# Which ensembles give the same density operator, and which weights can they have?

## Question

I can describe an unpolarised beam of silver atoms as an equal mixture of spin up and spin down along $z$, or as an equal mixture of spin up and spin down along $x$. Both give $\rho=I/2$. What is the general statement behind this?

1. Given $\rho$, how do I find every mixture of pure states that produces it?
2. Which lists of probabilities can occur? Could I build the same beam from three spin states with weights (0.40, 0.35, 0.25), or with weights (0.60, 0.25, 0.15)? How does the Shannon entropy of the weights compare with the von Neumann entropy of $\rho$?
3. If each atom is entangled with a partner, can someone who measures the partner decide which of these mixtures the beam splits into?

I am looking for proofs, including a construction of the states when a list of weights is allowed.

## Answer

The mixtures of a given $\rho$ correspond to matrices $U$ with orthonormal columns. The squared moduli of the entries of $U$ turn the eigenvalues of $\rho$ into the weights, which leads to majorisation and to the entropy inequality. The complex conjugates of the rows of $U$ define the measurement on the partner that produces the mixture. Each of these statements is proved below and then applied to your beam.

### 1. Premises and conventions

**The state.** The system $A$ has a Hilbert space of finite dimension $d$, and $I$ denotes the identity. The density operator $\rho$ is positive semidefinite, with unit trace and rank $r$. By the spectral theorem,

$$\rho=\sum_{k=1}^{r}\lambda_k|e_k\rangle\langle e_k|,\qquad \lambda_1\ge\dots\ge\lambda_r>0, \tag{1}$$

with orthonormal $|e_k\rangle$. If eigenvalues are degenerate, we choose one such set of eigenvectors and keep it. Their span is the *support* of $\rho$, and its orthogonal complement is the kernel.

**Ensembles.** An ensemble of $\rho$ is a finite list of $m$ weights $p_i>0$ and unit vectors $|\psi_i\rangle$ such that

$$\rho=\sum_{i=1}^{m}p_i|\psi_i\rangle\langle\psi_i|=\sum_{i=1}^{m}|w_i\rangle\langle w_i|,\qquad |w_i\rangle=\sqrt{p_i}\,|\psi_i\rangle. \tag{2}$$

Taking the trace gives $\sum_i p_i=1$. The states need not be orthogonal, linearly independent or even distinct: two labels that carry the same state count as two members. We number the members so that $p_1\ge\dots\ge p_m$.

**Majorisation.** Take two lists of non-negative numbers in decreasing order, and pad the shorter one with zeros. We say that $p$ is majorised by $\lambda$, written $p\prec\lambda$, if the lists have the same total and

$$\sum_{i=1}^{n}p_i\le\sum_{k=1}^{n}\lambda_k\qquad\text{for every }n. \tag{3}$$

**Entropies.** With $\eta(x)=-x\log_2x$ and $\eta(0)=0$, the Shannon and von Neumann entropies in bits are

$$H(p)=\sum_i\eta(p_i),\qquad S(\rho)=-\operatorname{Tr}\rho\log_2\rho=\sum_k\eta(\lambda_k).$$

**Measurements.** A measurement is a set of positive semidefinite operators $E_i$, called effects, that sum to $I$. In a state $\rho$, outcome $i$ has probability $\operatorname{Tr}(\rho E_i)$. Suppose that $A$ and a second finite-dimensional system $B$ are in the joint state $|\Psi\rangle$, and that the measurement acts on $B$. The probability $q_i$ of outcome $i$ and the state $\rho_i$ of $A$ conditional on it are then given by

$$q_i\rho_i=\operatorname{Tr}_B\big[(I\otimes E_i)|\Psi\rangle\langle\Psi|\big]. \tag{4}$$

For any effect $E$ on $A$, equation (2) gives $\sum_ip_i\langle\psi_i|E|\psi_i\rangle=\operatorname{Tr}(\rho E)$. Two ensembles of the same $\rho$ therefore give the same statistics in every measurement on $A$ made without knowledge of the label $i$.

### 2. All ensembles of a given density operator

**Theorem 1.** The list $\{p_i,\psi_i\}$ is an ensemble of $\rho$ if and only if

$$\sqrt{p_i}\,|\psi_i\rangle=\sum_{k=1}^{r}U_{ik}\sqrt{\lambda_k}\,|e_k\rangle \tag{5}$$

for an $m\times r$ matrix $U$ that is an isometry, meaning $U^\dagger U=I_r$.

**From an ensemble to an isometry.** First we show that the members lie in the support. If $|\phi\rangle$ is in the kernel of $\rho$, then (2) gives

$$0=\langle\phi|\rho|\phi\rangle=\sum_i|\langle\phi|w_i\rangle|^2.$$

A sum of non-negative terms vanishes when each term vanishes and not otherwise, so every $|w_i\rangle$ is orthogonal to the kernel. It can therefore be expanded in $|e_1\rangle,\dots,|e_r\rangle$. Since these vectors have $\lambda_k>0$, we may define

$$U_{ik}=\frac{\langle e_k|w_i\rangle}{\sqrt{\lambda_k}}, \tag{6}$$

and the expansion is (5). The inner product of columns $l$ and $k$ of this matrix is

$$\sum_iU_{il}^*U_{ik}=\frac{\sum_i\langle e_k|w_i\rangle\langle w_i|e_l\rangle}{\sqrt{\lambda_k\lambda_l}}=\frac{\langle e_k|\rho|e_l\rangle}{\sqrt{\lambda_k\lambda_l}}=\delta_{kl},$$

where the second equality uses (2) and the third uses (1). Thus $U^\dagger U=I_r$.

**From an isometry to an ensemble.** Let $U$ be an isometry and define $|w_i\rangle$ as the right side of (5). Then

$$\sum_i|w_i\rangle\langle w_i|=\sum_{k,l}\Big(\sum_iU_{ik}U_{il}^*\Big)\sqrt{\lambda_k\lambda_l}\,|e_k\rangle\langle e_l|=\sum_k\lambda_k|e_k\rangle\langle e_k|=\rho.$$

A zero row of $U$ contributes nothing and is dropped. For every other row, set $p_i=\langle w_i|w_i\rangle$ and $|\psi_i\rangle=|w_i\rangle/\sqrt{p_i}$, which gives (2). $\blacksquare$

With the eigenvectors fixed, (6) determines $U$ uniquely from the vectors $|w_i\rangle$. Changing the phase of $|\psi_i\rangle$ multiplies row $i$ by that phase, and relabelling the members permutes the rows. The ensembles of $\rho$ are thus classified by the isometries without zero rows, up to the phases and the order of the rows.

**The number of members.** The $r$ columns of $U$ are orthonormal vectors in $\mathbb C^m$, so $m\ge r$. By the Gram–Schmidt procedure they can be completed to an orthonormal basis of $\mathbb C^m$. This gives an $m\times m$ unitary matrix $W$ whose first $r$ columns are those of $U$.

**Two ensembles of the same state.** Pad the shorter ensemble with zero vectors, so that the two isometries $U$ and $U'$ have the same number of rows, and complete them to unitaries $W$ and $W'$. The product $W^\dagger U$ consists of the first $r$ columns of the identity, so the unitary $V=W'W^\dagger$ satisfies $VU=U'$. Inserting this in (5) gives

$$|w_i'\rangle=\sum_jV_{ij}|w_j\rangle.$$

Any two ensembles of $\rho$ are therefore related by a unitary matrix acting on their labels.

**The weight of a given state.** Let $\rho^{-1}$ be the inverse of $\rho$ on its support. By (6), the squared norm of row $i$ of $U$ is $p_i\langle\psi_i|\rho^{-1}|\psi_i\rangle$. This row is part of a row of $W$, which has unit norm, so

$$p_i\le\frac{1}{\langle\psi_i|\rho^{-1}|\psi_i\rangle}. \tag{7}$$

If $m=r$, then $U=W$ and (7) is an equality for every member.

### 3. Which weights occur

**Theorem 2.** A probability list $p$ with positive entries is the list of weights of some ensemble of $\rho$ if and only if $p\prec\lambda$.

**The weights of an ensemble are majorised by the spectrum.** Pad the spectrum with $\lambda_{r+1}=\dots=\lambda_m=0$. Taking the squared norm of (5), and using the orthonormality of the $|e_k\rangle$, gives

$$p_i=\sum_{k=1}^{m}D_{ik}\lambda_k,\qquad D_{ik}=|W_{ik}|^2. \tag{8}$$

The added columns of $W$ do not affect this sum, because they multiply zeros. The rows and columns of a unitary matrix are unit vectors, so $D$ is doubly stochastic: its entries are non-negative, and every row and every column sums to 1.

Fix $n\le m$ and define $c_k=\sum_{i=1}^{n}D_{ik}$. The column sums of $D$ give $0\le c_k\le1$, and the row sums give $\sum_kc_k=n$. By (8), the sum of the $n$ largest weights is $\sum_kc_k\lambda_k$. Hence

$$\sum_{k\le n}\lambda_k-\sum_{i\le n}p_i=\sum_{k\le n}(1-c_k)\lambda_k-\sum_{k>n}c_k\lambda_k.$$

Because $\sum_kc_k=n$, the two sums $\sum_{k\le n}(1-c_k)$ and $\sum_{k>n}c_k$ are equal. We can therefore subtract $\lambda_n$ from every $\lambda_k$ on the right without changing the value:

$$\sum_{k\le n}\lambda_k-\sum_{i\le n}p_i=\sum_{k\le n}(1-c_k)(\lambda_k-\lambda_n)+\sum_{k>n}c_k(\lambda_n-\lambda_k).$$

The spectrum is in decreasing order, so every term on the right is non-negative. This proves (3), and both totals equal 1.

**Every majorised list occurs.** For this direction we build the members one at a time, using the following lemma.

*Lemma.* Let $|v_1\rangle,\dots,|v_m\rangle$ be mutually orthogonal vectors, zero vectors allowed, with squared norms $\lambda_1\ge\dots\ge\lambda_m\ge0$. Let $p_1\ge\dots\ge p_m>0$ satisfy $p\prec\lambda$, with a common total $T$ that need not be 1. Then there are vectors $|w_i\rangle$ with

$$\langle w_i|w_i\rangle=p_i,\qquad\sum_i|w_i\rangle\langle w_i|=\sum_k|v_k\rangle\langle v_k|.$$

The proof is by induction on $m$. For $m=1$ the totals give $p_1=\lambda_1$, and we take $|w_1\rangle=|v_1\rangle$. Now let $m\ge2$ and suppose that the lemma holds for $m-1$ vectors.

*Step 1: bracket the largest weight.* The largest entry of a list is at least its mean and the smallest is at most its mean, so $p_1\ge T/m\ge\lambda_m$. There is therefore a smallest index $j\ge2$ with $\lambda_j\le p_1$. For this index,

$$\lambda_{j-1}\ge p_1\ge\lambda_j.$$

The left inequality follows from (3) with $n=1$ if $j=2$, and from the minimality of $j$ if $j>2$. Consequently $p_1=t\lambda_{j-1}+(1-t)\lambda_j$ with

$$t=\frac{p_1-\lambda_j}{\lambda_{j-1}-\lambda_j}\in[0,1]. \tag{9}$$

If $\lambda_{j-1}=\lambda_j$, both equal $p_1$ and we take $t=1$.

*Step 2: rotate the two bracketing vectors.* Define

$$\begin{aligned}|w_1\rangle&=\sqrt t\,|v_{j-1}\rangle+\sqrt{1-t}\,|v_j\rangle,\\ |v'\rangle&=-\sqrt{1-t}\,|v_{j-1}\rangle+\sqrt t\,|v_j\rangle.\end{aligned} \tag{10}$$

In the sum of their outer products the cross terms have opposite signs and cancel, leaving

$$|w_1\rangle\langle w_1|+|v'\rangle\langle v'|=|v_{j-1}\rangle\langle v_{j-1}|+|v_j\rangle\langle v_j|. \tag{11}$$

Since $|v_{j-1}\rangle$ and $|v_j\rangle$ are orthogonal, the squared norms are $\langle w_1|w_1\rangle=p_1$ and

$$\mu=\langle v'|v'\rangle=(1-t)\lambda_{j-1}+t\lambda_j=\lambda_{j-1}+\lambda_j-p_1.$$

*Step 3: set the finished member aside.* The vector $|v'\rangle$ is a combination of $|v_{j-1}\rangle$ and $|v_j\rangle$, so it is orthogonal to all the untouched vectors. Together with them it forms a set of $m-1$ mutually orthogonal vectors, with squared norms

$$\lambda'=(\lambda_1,\dots,\lambda_{j-2},\mu,\lambda_{j+1},\dots,\lambda_m).$$

This list is still in decreasing order, because $\mu$ lies between $\lambda_j$ and $\lambda_{j-1}$.

*Step 4: check the remaining weights.* We need $p'=(p_2,\dots,p_m)\prec\lambda'$. For $n\le j-2$, each of the first $n$ entries of $\lambda'$ is at least $p_1$, and each entry of $p'$ is at most $p_1$, so

$$\sum_{i=1}^{n}p_i'\le np_1\le\sum_{k=1}^{n}\lambda_k'.$$

For $n\ge j-1$ the partial sum of $\lambda'$ includes $\mu$, and (3) gives

$$\sum_{k=1}^{n}\lambda_k'=\sum_{k=1}^{n+1}\lambda_k-p_1\ge\sum_{i=1}^{n+1}p_i-p_1=\sum_{i=1}^{n}p_i'.$$

At $n=m-1$ both sides equal $T-p_1$, so the totals agree. The induction hypothesis now supplies $|w_2\rangle,\dots,|w_m\rangle$, and (11) shows that adding $|w_1\rangle\langle w_1|$ restores the original operator. This proves the lemma.

To finish the theorem, suppose that $p\prec\lambda$, where $p$ has $m$ entries. Inequality (3) at $n=m$ says that the first $m$ eigenvalues already sum to 1, so $m\ge r$. Apply the lemma with $|v_k\rangle=\sqrt{\lambda_k}\,|e_k\rangle$ for $k\le r$ and $|v_k\rangle=0$ for $r<k\le m$. The resulting vectors satisfy (2) with the prescribed weights, and they are obtained in $m-1$ plane rotations. $\blacksquare$

The convention that members may repeat is needed for this converse. A pure $\rho$ has spectrum $(1,0,\dots,0)$, which majorises every probability list. Its support is one-dimensional, so all the members of such an ensemble are the same state up to a phase.

### 4. The entropy inequality

**Theorem 3.** Every ensemble of $\rho$ satisfies $H(p)\ge S(\rho)$, with equality if and only if its states are mutually orthogonal.

For $x>0$ we have $\eta''(x)=-1/(x\ln2)<0$, and $\eta$ is continuous at 0, so $\eta$ is strictly concave on $[0,1]$. Each row of $D$ is a probability distribution. Jensen's inequality applied to (8) therefore gives

$$\eta(p_i)\ge\sum_kD_{ik}\,\eta(\lambda_k).$$

Summing over $i$, and using the fact that each column of $D$ sums to 1, we obtain

$$H(p)\ge\sum_k\eta(\lambda_k)=S(\rho). \tag{12}$$

Equality in (12) requires equality for each $i$. By strict concavity, all the $\lambda_k$ with $D_{ik}\ne0$ must then have one common value, which by (8) is $p_i$. In other words, $W_{ik}\lambda_k=p_iW_{ik}$ for all $i$ and $k$. Equation (5) then gives

$$\langle w_j|w_i\rangle=\sum_kW_{jk}^*W_{ik}\lambda_k=p_i\sum_kW_{ik}W_{jk}^*=p_i\,\delta_{ij},$$

so the states are orthogonal. Conversely, if the states are orthogonal, (2) is a spectral decomposition. The weights are then the nonzero eigenvalues, and $H(p)=S(\rho)$. $\blacksquare$

The eigenvectors themselves form an orthogonal ensemble, so $S(\rho)$ is the minimum of $H(p)$ over all ensembles of $\rho$. There is no maximum. For any $m\ge r$, the $n$ largest entries of the padded spectrum sum to at least $n/m$, so the uniform list $p_i=1/m$ is majorised by $\lambda$. By Theorem 2 it occurs, and its entropy $\log_2m$ grows without bound as $m$ increases.

### 5. Steering by a measurement on a purification

A *purification* of $\rho$ is a unit vector $|\Psi\rangle$ of the joint system $AB$ with $\operatorname{Tr}_B|\Psi\rangle\langle\Psi|=\rho$.

**Theorem 4.** For every purification of $\rho$ and every ensemble $\{p_i,\psi_i\}$ of $\rho$, there is a measurement on $B$ whose outcome $i$ occurs with probability $p_i$ and leaves $A$ in the state $|\psi_i\rangle$.

**The form of a purification.** Complete the $|e_k\rangle$ to an orthonormal basis of $A$ by adding vectors from the kernel, for which $\lambda_k=0$. Expand $|\Psi\rangle=\sum_{k=1}^{d}|e_k\rangle|g_k\rangle$, where the $|g_k\rangle$ are unnormalised vectors of $B$. The condition on the partial trace reads

$$\langle g_l|g_k\rangle=\langle e_k|\rho|e_l\rangle=\lambda_k\delta_{kl}.$$

Thus $|g_k\rangle=0$ for $k>r$, and the vectors $|f_k\rangle=|g_k\rangle/\sqrt{\lambda_k}$ with $k\le r$ are orthonormal. Every purification therefore has the Schmidt form

$$|\Psi\rangle=\sum_{k=1}^{r}\sqrt{\lambda_k}\,|e_k\rangle|f_k\rangle, \tag{13}$$

with the same $|e_k\rangle$ that we fixed in (1). Conversely, any $r$ orthonormal vectors $|f_k\rangle$ make (13) a purification, so one exists whenever $B$ has dimension at least $r$.

**The measurement.** Take the isometry $U$ of the desired ensemble from (6), and define

$$|b_i\rangle=\sum_{k=1}^{r}U_{ik}^*|f_k\rangle,\qquad E_i=|b_i\rangle\langle b_i|. \tag{14}$$

Each $E_i$ is positive semidefinite. Their sum is

$$\sum_iE_i=\sum_{k,l}\Big(\sum_iU_{ik}^*U_{il}\Big)|f_k\rangle\langle f_l|=\sum_k|f_k\rangle\langle f_k|=P,$$

the projector onto the span of the $|f_k\rangle$. Adding the effect $E_0=I-P$ completes the measurement. Its outcome has probability zero, because $(I\otimes E_0)|\Psi\rangle=0$ by (13).

**The conditional states.** From (14), $\langle b_i|f_k\rangle=U_{ik}$. The partial inner product of $|b_i\rangle$ with the purification is therefore

$$\big(I\otimes\langle b_i|\big)|\Psi\rangle=\sum_kU_{ik}\sqrt{\lambda_k}\,|e_k\rangle=\sqrt{p_i}\,|\psi_i\rangle.$$

For an effect $|b_i\rangle\langle b_i|$, the right side of (4) is the outer product of this vector with itself, so

$$q_i\rho_i=p_i|\psi_i\rangle\langle\psi_i|.$$

Taking the trace gives $q_i=p_i$, and then $\rho_i=|\psi_i\rangle\langle\psi_i|$. $\blacksquare$

The purification does not depend on the ensemble. Whoever holds $B$ can therefore choose the ensemble after the joint state has been prepared, and a partner of dimension $r$ suffices for any number of members.

**The converse.** Take any measurement on $B$ with rank-one effects $|b_i\rangle\langle b_i|$, and put $U_{ik}=\langle b_i|f_k\rangle$. The effects sum to the identity, so

$$\sum_iU_{il}^*U_{ik}=\sum_i\langle f_l|b_i\rangle\langle b_i|f_k\rangle=\delta_{kl}.$$

The conditional vectors of $A$ have the form (5), and by Theorem 1 the nonzero ones are an ensemble of $\rho$.

**No signal is sent.** For effects of any rank, summing (4) over the outcomes gives

$$\sum_iq_i\rho_i=\operatorname{Tr}_B|\Psi\rangle\langle\Psi|=\rho.$$

An observer at $A$ who has not been told the outcomes thus finds the same statistics for every choice of measurement on $B$. The choice determines the sub-ensembles into which that observer can sort the systems once the outcomes are communicated.

### 6. Illustration: the unpolarised silver beam

Assume a model in which each silver atom is a spin 1/2 with no other degree of freedom; the numbers below belong to this model. Let $|{\uparrow}\rangle$ and $|{\downarrow}\rangle$ be the eigenvectors of the Pauli matrix $\sigma_z$ with eigenvalues $+1$ and $-1$. The unpolarised beam has

$$\rho=I/2,\qquad\lambda=(1/2,1/2),\qquad S(\rho)=1\text{ bit}.$$

We choose $|e_1\rangle=|{\uparrow}\rangle$ and $|e_2\rangle=|{\downarrow}\rangle$.

**The $z$ and $x$ mixtures.** In (5), the two isometries

$$U^{(z)}=\begin{pmatrix}1&0\\0&1\end{pmatrix},\qquad U^{(x)}=\frac1{\sqrt2}\begin{pmatrix}1&1\\1&-1\end{pmatrix}$$

give the states $|{\uparrow}\rangle,|{\downarrow}\rangle$ and the states $|{\pm x}\rangle=(|{\uparrow}\rangle\pm|{\downarrow}\rangle)/\sqrt2$, respectively. Each has weights $(1/2,1/2)$ and orthogonal members, so $H=S$ for both.

**The allowed weights.** The partial sums of $\lambda$ are $1/2$ for $n=1$ and 1 for $n\ge2$. Majorisation therefore reduces to the single condition $p_1\le1/2$, which agrees with (7) for $\rho^{-1}=2I$. Your list (0.60, 0.25, 0.15) violates it, so no choice of spin states with those weights gives an unpolarised beam. Your list (0.40, 0.35, 0.25) satisfies it.

**Constructing the three states.** Start from $|v_1\rangle=|{\uparrow}\rangle/\sqrt2$, $|v_2\rangle=|{\downarrow}\rangle/\sqrt2$ and $|v_3\rangle=0$. The largest weight lies between $\lambda_2=1/2$ and $\lambda_3=0$, so $j=3$, and (9) gives $t=2p_1$, which is 0.800. The rotation (10) yields

$$|w_1\rangle=\sqrt{t/2}\,|{\downarrow}\rangle,\qquad|v'\rangle=-\sqrt{(1-t)/2}\,|{\downarrow}\rangle.$$

The leftover squared norm is $\mu=1/2-p_1$, which is 0.10. The second rotation acts on $|v_1\rangle$ and $|v'\rangle$, with parameter $s=(p_2-\mu)/(1/2-\mu)$, which is 0.625. It gives

$$|w_2\rangle=\sqrt s\,|v_1\rangle+\sqrt{1-s}\,|v'\rangle,\qquad|w_3\rangle=-\sqrt{1-s}\,|v_1\rangle+\sqrt s\,|v'\rangle.$$

Reading off the isometry with (6),

$$U=\begin{pmatrix}0&\sqrt t\\ \sqrt s&-\sqrt{(1-s)(1-t)}\\ -\sqrt{1-s}&-\sqrt{s(1-t)}\end{pmatrix}.$$

Define the unit Bloch vector $\mathbf n_i$ by $|\psi_i\rangle\langle\psi_i|=(I+\mathbf n_i\cdot\boldsymbol\sigma)/2$. For a real row of $U$, comparing matrix elements gives $n_{iy}=0$ and

$$n_{ix}=\frac{U_{i1}U_{i2}}{p_i},\qquad n_{iz}=\frac{U_{i1}^2-U_{i2}^2}{2p_i}.$$

An ideal analyser along $z$ finds member $i$ with spin up with probability $Q_i=(1+n_{iz})/2$.

| $i$ | $p_i$ | $U_{i1}$ | $U_{i2}$ | $n_{ix}$ | $n_{iz}$ | $Q_i$ |
|---|---|---|---|---|---|---|
| 1 | 0.40 | 0 | 0.894 | 0 | −1 | 0 |
| 2 | 0.35 | 0.791 | -0.274 | -0.619 | 0.786 | 0.893 |
| 3 | 0.25 | -0.612 | -0.354 | 0.866 | 0.500 | 0.750 |

The weighted Bloch vectors sum to zero, $\sum_ip_i\mathbf n_i=0$, so the mixture is $I/2$. Its weights have an entropy $H(p)$ of 1.559 bits, which exceeds $S(\rho)$ by 0.559 bits. The strict inequality agrees with Theorem 3, since three states in two dimensions cannot be mutually orthogonal.

The Shannon entropy $H(p)$ of three weights is plotted against the largest weight $p_1$; every list lies between the upper curve, where $p_2=p_3$, and the lower curve, where $p_2=\min(p_1,1-p_1)$. The lists that give $\rho=I/2$ are those with $p_1\le1/2$, and in this range $H(p)$ reaches $S(\rho)$ only at the orthogonal mixture $(1/2,1/2,0)$. Your forbidden list, with $p_1$ equal to 0.60, has an entropy of 1.353 bits and also lies above $S(\rho)$, so the entropy inequality is necessary for a list to occur but not sufficient.

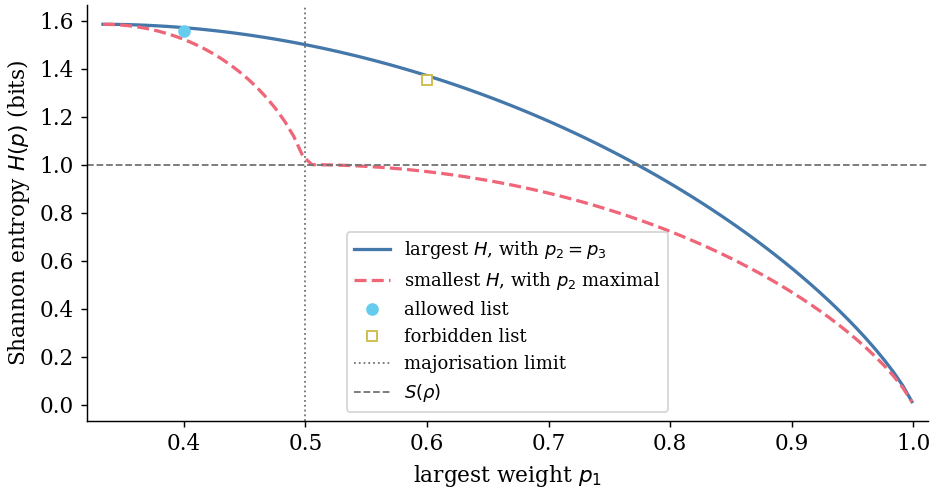

**Steering the beam.** Assume that each atom shares a singlet with a partner spin 1/2:

$$|\Psi\rangle=\frac{|{\uparrow}\rangle|{\downarrow}\rangle-|{\downarrow}\rangle|{\uparrow}\rangle}{\sqrt2}.$$

This is (13) with $|f_1\rangle=|{\downarrow}\rangle$ and $|f_2\rangle=-|{\uparrow}\rangle$. For a real row of $U$, (14) gives $|b_i\rangle=U_{i1}|{\downarrow}\rangle-U_{i2}|{\uparrow}\rangle$. This vector has squared norm $2p_i$ and is orthogonal to the spin state with Bloch vector $\mathbf n_i$, so

$$E_i=p_i\,(I-\mathbf n_i\cdot\boldsymbol\sigma).$$

For $U^{(z)}$ these effects are the projectors of a $\sigma_z$ measurement on the partner, and for $U^{(x)}$ they are those of a $\sigma_x$ measurement. In each case the atom is left with its spin opposite to the partner's result.

For the three-member ensemble, the effects are the projectors onto the directions $-\mathbf n_1$, $-\mathbf n_2$ and $-\mathbf n_3$, multiplied by 0.80, 0.70 and 0.50. Their outcomes occur with probabilities 0.40, 0.35 and 0.25. Sorted by outcome, the atoms form three fully polarised sub-beams, which the $z$ analyser finds with spin up with probabilities 0, 0.893 and 0.750. Without the sorting the probability is $\sum_ip_iQ_i$, which equals 0.500, the same as for the $z$ mixture and the $x$ mixture.